\section*{Accelerator-grid voltage limit against electron backstreaming}

An ion beamlet leaves its source through a hole in a negative accelerator grid and enters a neutralised beam plasma. Electrons of that plasma can return through the hole if the potential on its axis is too high. The limit on the grid voltage follows from two potential differences: the rise from the grid to the axis caused by the ion space charge, and the barrier from the beam plasma down to the axis that holds back the electrons.

\subsection*{Conventions and premises}

SI units are used, $e>0$ is the elementary charge, $m_e$ the electron mass and $M$ the ion mass. The grid potential is $V_g$, the beam-plasma potential $V_p$, and $\phi(r)$ is the potential in the hole at distance $r$ from the axis. ``Upstream'' means from the beam plasma towards the ion source.

\begin{enumerate}
\item The hole is a long circular cylinder of radius $r_a$. In its central part $\phi$ depends on $r$ alone, and $\phi(r_a)=V_g$.
\item Singly charged ions of total current $I$ move parallel to the axis. They fill the cylinder $r\le r_b<r_a$ with uniform density and common speed $v$. The charge of electrons in the hole is omitted.
\item The beam plasma has the same cross-section as the beam in the hole. Its ions are the beam ions, with speed $v_b$ and uniform density $n$. Its electrons have the same density $n$ and a Maxwellian velocity distribution of temperature $T_e$ without drift.
\item Fields are static, there is no magnetic field, and ions and electrons move without collisions. Electrons in the hole come from the beam plasma, and every upstream velocity in the hole is taken to be supplied by it.
\end{enumerate}

\subsection*{Statement}

Let $\Gamma_e(r)$ be the upstream electron flux density in the hole and $\Gamma_i$ the ion flux density. Define
\begin{equation}
u_e=\sqrt{\frac{kT_e}{2\pi m_e}},\qquad
\Delta=\frac{kT_e}{e}\ln\frac{u_e}{f v_b},\qquad
\Lambda=\frac{I}{4\pi\varepsilon_0 v}\left(1+2\ln\frac{r_a}{r_b}\right),
\label{eq:defs}
\end{equation}
where $f$ is the permitted flux ratio on the axis and $0<f<u_e/v_b$, so that $\Delta>0$.

\textbf{(a) Voltage limit.} The condition $\Gamma_e(0)/\Gamma_i\le f$ holds if and only if
\begin{equation}
V_g\le V_p-\Delta-\Lambda .
\label{eq:limit}
\end{equation}

\textbf{(b) Speed in the hole.} Let the ions have energy $E_b=Mv_b^2/2$ in the beam plasma. If $v$ is the speed on the axis, energy conservation at the limit gives
\begin{equation}
v=\sqrt{v_b^2+\frac{2e\Delta}{M}} .
\label{eq:speed}
\end{equation}

\textbf{(c) Effect of the radial speed variation.} Replace the uniform density and speed of premise 2 by a uniform current density and the speed that energy conservation gives at each radius. The voltage $U_*=V_p-V_g$ at which the axial flux ratio equals $f$ then obeys
\begin{equation}
\Delta+\frac{\Lambda}{\sqrt{1+\kappa}}\le U_*\le\Delta+\Lambda,\qquad
\kappa=\frac{e\Phi}{E_b+e\Delta},\qquad
\Phi=\frac{I}{4\pi\varepsilon_0 v},
\label{eq:bracket}
\end{equation}
with $v$ from \eqref{eq:speed}.

\textbf{(d) Total electron current.} At the limit of (a), with $s=r_a/r_b$ and $a=e\Phi/(kT_e)\ne1$, the magnitude $I_e$ of the electron current through the hole satisfies
\begin{equation}
\frac{I_e}{I}=f\left[\frac{1-e^{-a}}{a}+e^{-a}\,\frac{1-s^{\,2-2a}}{a-1}\right].
\label{eq:current}
\end{equation}
In the exponentials of \eqref{eq:current} and of its proof, $e$ without a factor of potential is the base of natural logarithms.

\subsection*{Proof of (a)}

\paragraph{Step 1: from the grid to the axis.}
A length $\ell$ of the beam is renewed in the time $\ell/v$, so it contains the charge $I\ell/v$. The charge per unit length is therefore $\lambda=I/v$. Because the density is uniform, the charge per unit length inside radius $r$ is $\lambda r^2/r_b^2$ for $r\le r_b$ and $\lambda$ for $r_b\le r\le r_a$. By premise 1 the field is radial. Gauss's law for a coaxial cylinder gives
\begin{equation}
E_r(r)=
\begin{cases}
\dfrac{\lambda r}{2\pi\varepsilon_0 r_b^2}, & 0\le r\le r_b,\\[2ex]
\dfrac{\lambda}{2\pi\varepsilon_0 r}, & r_b\le r\le r_a .
\end{cases}
\label{eq:field}
\end{equation}
Since $E_r=-d\phi/dr$, integration from the axis to the wall yields
\begin{equation}
\phi(0)-V_g=\int_0^{r_b}\frac{\lambda r}{2\pi\varepsilon_0 r_b^2}\,dr
+\int_{r_b}^{r_a}\frac{\lambda}{2\pi\varepsilon_0 r}\,dr
=\frac{\lambda}{4\pi\varepsilon_0}+\frac{\lambda}{2\pi\varepsilon_0}\ln\frac{r_a}{r_b}=\Lambda .
\label{eq:lift}
\end{equation}
The first term is the potential difference $\Phi$ across the beam, and the second is the difference across the gap between beam and wall. The field points outwards, so the axis has the highest potential in the cross-section and is the easiest path for electrons.

\paragraph{Step 2: electron flux over the barrier.}
In the beam plasma the electron velocity distribution is
\begin{equation}
F_p(\mathbf w_p)=n\left(\frac{m_e}{2\pi kT_e}\right)^{3/2}
\exp\left(-\frac{m_e w_p^2}{2kT_e}\right).
\end{equation}
An electron that has velocity $\mathbf w$ at radius $r$ in the hole had a speed $w_p$ in the plasma given by energy conservation:
\begin{equation}
\frac{m_e w_p^2}{2}=\frac{m_e w^2}{2}+e\,[V_p-\phi(r)] .
\end{equation}
By Liouville's theorem the distribution function is constant along a collisionless orbit. For upstream velocities in the hole it is therefore
\begin{equation}
F(r,\mathbf w)=n\left(\frac{m_e}{2\pi kT_e}\right)^{3/2}
\exp\left(-\frac{m_e w^2}{2kT_e}-\frac{e[V_p-\phi(r)]}{kT_e}\right).
\label{eq:half}
\end{equation}
The flux density is the integral of $w_zF$ over $w_z>0$, with $z$ pointing upstream. Each of the two transverse Gaussian integrals, with its normalising factor, equals 1. The axial integral is
\begin{equation}
\int_0^\infty w_z\sqrt{\frac{m_e}{2\pi kT_e}}\,
\exp\left(-\frac{m_e w_z^2}{2kT_e}\right)dw_z
=\sqrt{\frac{m_e}{2\pi kT_e}}\,\frac{kT_e}{m_e}=u_e ,
\end{equation}
and hence
\begin{equation}
\Gamma_e(r)=n u_e\exp\left(-\frac{e[V_p-\phi(r)]}{kT_e}\right).
\label{eq:eflux}
\end{equation}
If the grid emits no electrons, an orbit that traces back to its wall is empty. Counting such orbits as filled makes \eqref{eq:eflux} an upper bound, so \eqref{eq:limit} remains sufficient when some upstream velocities are not supplied.

\paragraph{Step 3: flux ratio.}
The beam has the same cross-section in the hole and in the plasma, and its current is conserved. The ion flux density is therefore the same in both places, $\Gamma_i=n v_b$. The speed here is the downstream speed $v_b$ because $n$ is the downstream density. Division gives, on the axis,
\begin{equation}
\frac{\Gamma_e(0)}{\Gamma_i}=\frac{u_e}{v_b}
\exp\left(-\frac{e[V_p-\phi(0)]}{kT_e}\right).
\label{eq:ratio}
\end{equation}
The right-hand side decreases as $V_p-\phi(0)$ grows. Setting it equal to $f$ and taking the logarithm gives $V_p-\phi(0)=\Delta$. Thus the ratio is at most $f$ if and only if $V_p-\phi(0)\ge\Delta$.

\paragraph{Step 4: combination.}
Equation \eqref{eq:lift} gives $\phi(0)=V_g+\Lambda$. The condition of Step 3 becomes $V_p-V_g-\Lambda\ge\Delta$, which is \eqref{eq:limit}. The two differences add because the grid must lie below the axis by $\Lambda$ and the axis must lie below the plasma by $\Delta$. At fixed $v$, raising the grid by $kT_e/e$ multiplies the flux ratio \eqref{eq:ratio} by the base of natural logarithms. \hfill$\square$

\paragraph{Omitted electron charge.}
Integrating \eqref{eq:half} over the upstream half of velocity space gives the electron density $\tfrac12 n\exp(-e\Delta/kT_e)=\tfrac12 n f v_b/u_e$ on the axis at the limit. The ion density there is $n v_b/v$. Their ratio is
\begin{equation}
\frac{n_e(0)}{n_i}=\frac{f v}{2u_e}.
\label{eq:density}
\end{equation}
The electron charge is negative. At given $v$ its inclusion would reduce the enclosed charge at every radius and so reduce $\Lambda$.

\subsection*{Proof of (b)}

Write $D=V_p-\phi(0)$. An ion on the axis gains the energy $eD$ relative to its energy in the beam plasma, so $Mv^2/2=E_b+eD$. At the limit $D=\Delta$, which gives \eqref{eq:speed}.

The speed now depends on $D$, and so does the lift, $\Lambda(D)\propto(E_b+eD)^{-1/2}$. The grid lies below the plasma by $U(D)=D+\Lambda(D)$, with
\begin{equation}
\frac{dU}{dD}=1-\frac{e\Lambda(D)}{2(E_b+eD)} .
\label{eq:branch}
\end{equation}
This derivative is positive when $e\Lambda(D)<2(E_b+eD)$. As $D$ grows, the left side of this inequality falls and the right side rises, so the inequality continues to hold. On this branch of solutions $U$ increases with $D$, and $D\ge\Delta$ is equivalent to $U\ge\Delta+\Lambda(\Delta)$. The limit \eqref{eq:limit} thus keeps its form, with $v$ from \eqref{eq:speed}. \hfill$\square$

\subsection*{Proof of (c)}

Fix the axis potential at $V_p-\Delta$ and let $y(r)=\phi(0)-\phi(r)$. With uniform current density $j=I/(\pi r_b^2)$, the charge density in the beam is
\begin{equation}
\rho(r)=\frac{j}{v}\left(1+\frac{e\,y(r)}{E_b+e\Delta}\right)^{-1/2},
\end{equation}
where $v$ is the axis speed \eqref{eq:speed}. By Gauss's law,
\begin{equation}
y(r)=\int_0^r\frac{1}{\varepsilon_0 r'}\int_0^{r'}\rho(r'')\,r''\,dr''\,dr' ,
\label{eq:gauss}
\end{equation}
with $\rho=0$ outside the beam. The charge is positive, so $y$ increases outwards from zero and $\rho\le j/v$. A larger density at every radius gives a larger $y$ in \eqref{eq:gauss}. Comparison with the uniform density $j/v$, for which Step 1 applies, gives $y(r_b)\le\Phi$ and $y(r_a)\le\Lambda$.

Since $y\le\Phi$ throughout the beam, $\rho\ge(j/v)/\sqrt{1+\kappa}$ there. The same comparison now gives $y(r_a)\ge\Lambda/\sqrt{1+\kappa}$. Adding $\Delta$ to both bounds on $y(r_a)$ proves \eqref{eq:bracket}. \hfill$\square$

\subsection*{Proof of (d)}

At the limit, \eqref{eq:eflux} gives $\Gamma_e(r)/\Gamma_i=f\exp\{-e[\phi(0)-\phi(r)]/kT_e\}$. Put $x=r/r_b$. Integrating the field \eqref{eq:field} from the axis gives
\begin{equation}
\frac{e[\phi(0)-\phi(r)]}{kT_e}=
\begin{cases}
a x^2, & 0\le x\le1,\\
a(1+2\ln x), & 1\le x\le s .
\end{cases}
\end{equation}
The ion current is $I=e\pi r_b^2\Gamma_i$, and the electron current is the integral of $e\Gamma_e$ over the whole hole. Hence
\begin{equation}
\frac{I_e}{I}=2f\left[\int_0^1 x\,e^{-ax^2}dx
+e^{-a}\int_1^s x^{1-2a}\,dx\right].
\end{equation}
The first integral is $(1-e^{-a})/(2a)$. The second is $(1-s^{2-2a})/(2a-2)$. Insertion gives \eqref{eq:current}. \hfill$\square$

\subsection*{Numerical illustration}

An Ar$^+$ beamlet carries 0.2 mA and has an ion energy of 1000 eV in the beam plasma. The ion mass is taken as 39.948 amu. The model has an assumed hole radius $r_a$ of 0.6 mm, an assumed beam radius $r_b$ of 0.4 mm, an assumed electron temperature $kT_e$ of 2 eV and an assumed permitted flux ratio $f$ of 0.01.

\begin{enumerate}
\item The downstream ion speed is $v_b=\sqrt{2E_b/M}$, or 69.5 km/s. The electron flux speed $u_e$ is 237 km/s.
\item The barrier from \eqref{eq:defs} is $\Delta$ = 11.7 V.
\item The axis speed in the hole from \eqref{eq:speed} is 69.9 km/s. The potential difference across the beam is $\Phi$ = 25.7 V, and the full lift of the axis above the grid is $\Lambda$ = 46.6 V. The condition $e\Lambda<2(E_b+e\Delta)$ for the increasing branch is met.
\item The grid must therefore lie at least $\Delta+\Lambda$ = 58.2 V below the beam plasma.
\end{enumerate}

With the radial speed variation included, \eqref{eq:bracket} places the required voltage between 57.6 V and 58.2 V. The density ratio \eqref{eq:density} on the axis is 0.15\%. At the limit, \eqref{eq:current} gives a total electron current of 0.078\% of the ion current, which is below the axial flux ratio of 1.0\% because the barrier rises away from the axis. These values belong to the model with the stated assumed parameters.

Beam currents of 0.1, 0.2 and 0.3 mA are compared in the figure by the required voltage $\Delta+\Lambda$ as a function of the beam radius $r_b$, for Ar$^+$ with $r_a$ = 0.6 mm, $E_b$ = 1000 eV, $kT_e$ = 2 eV and $f$ = 0.01 held fixed. The height of each curve above the horizontal line at $\Delta$ is the lift $\Lambda$. It grows as the beam narrows, and more steeply at higher current, while the barrier $\Delta$ stays the same.

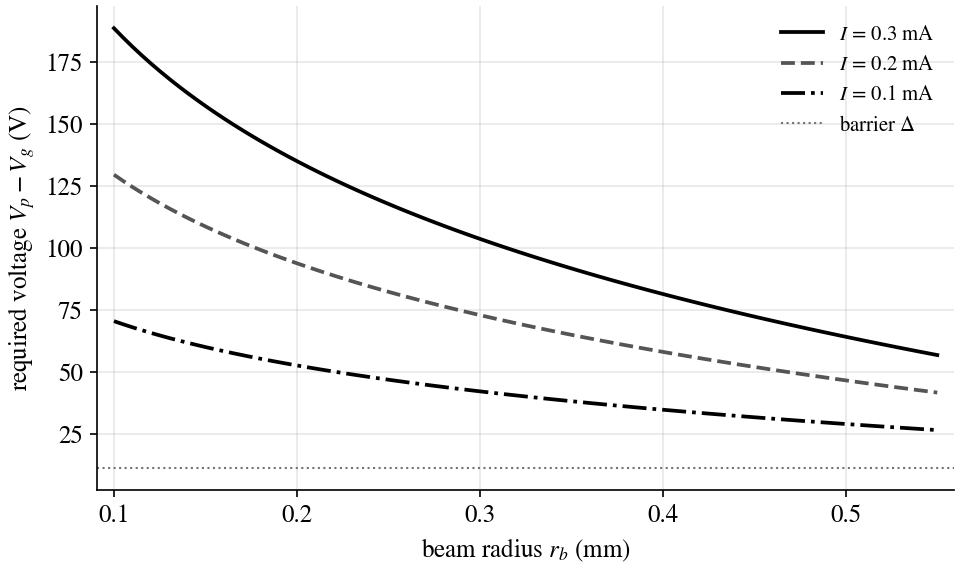

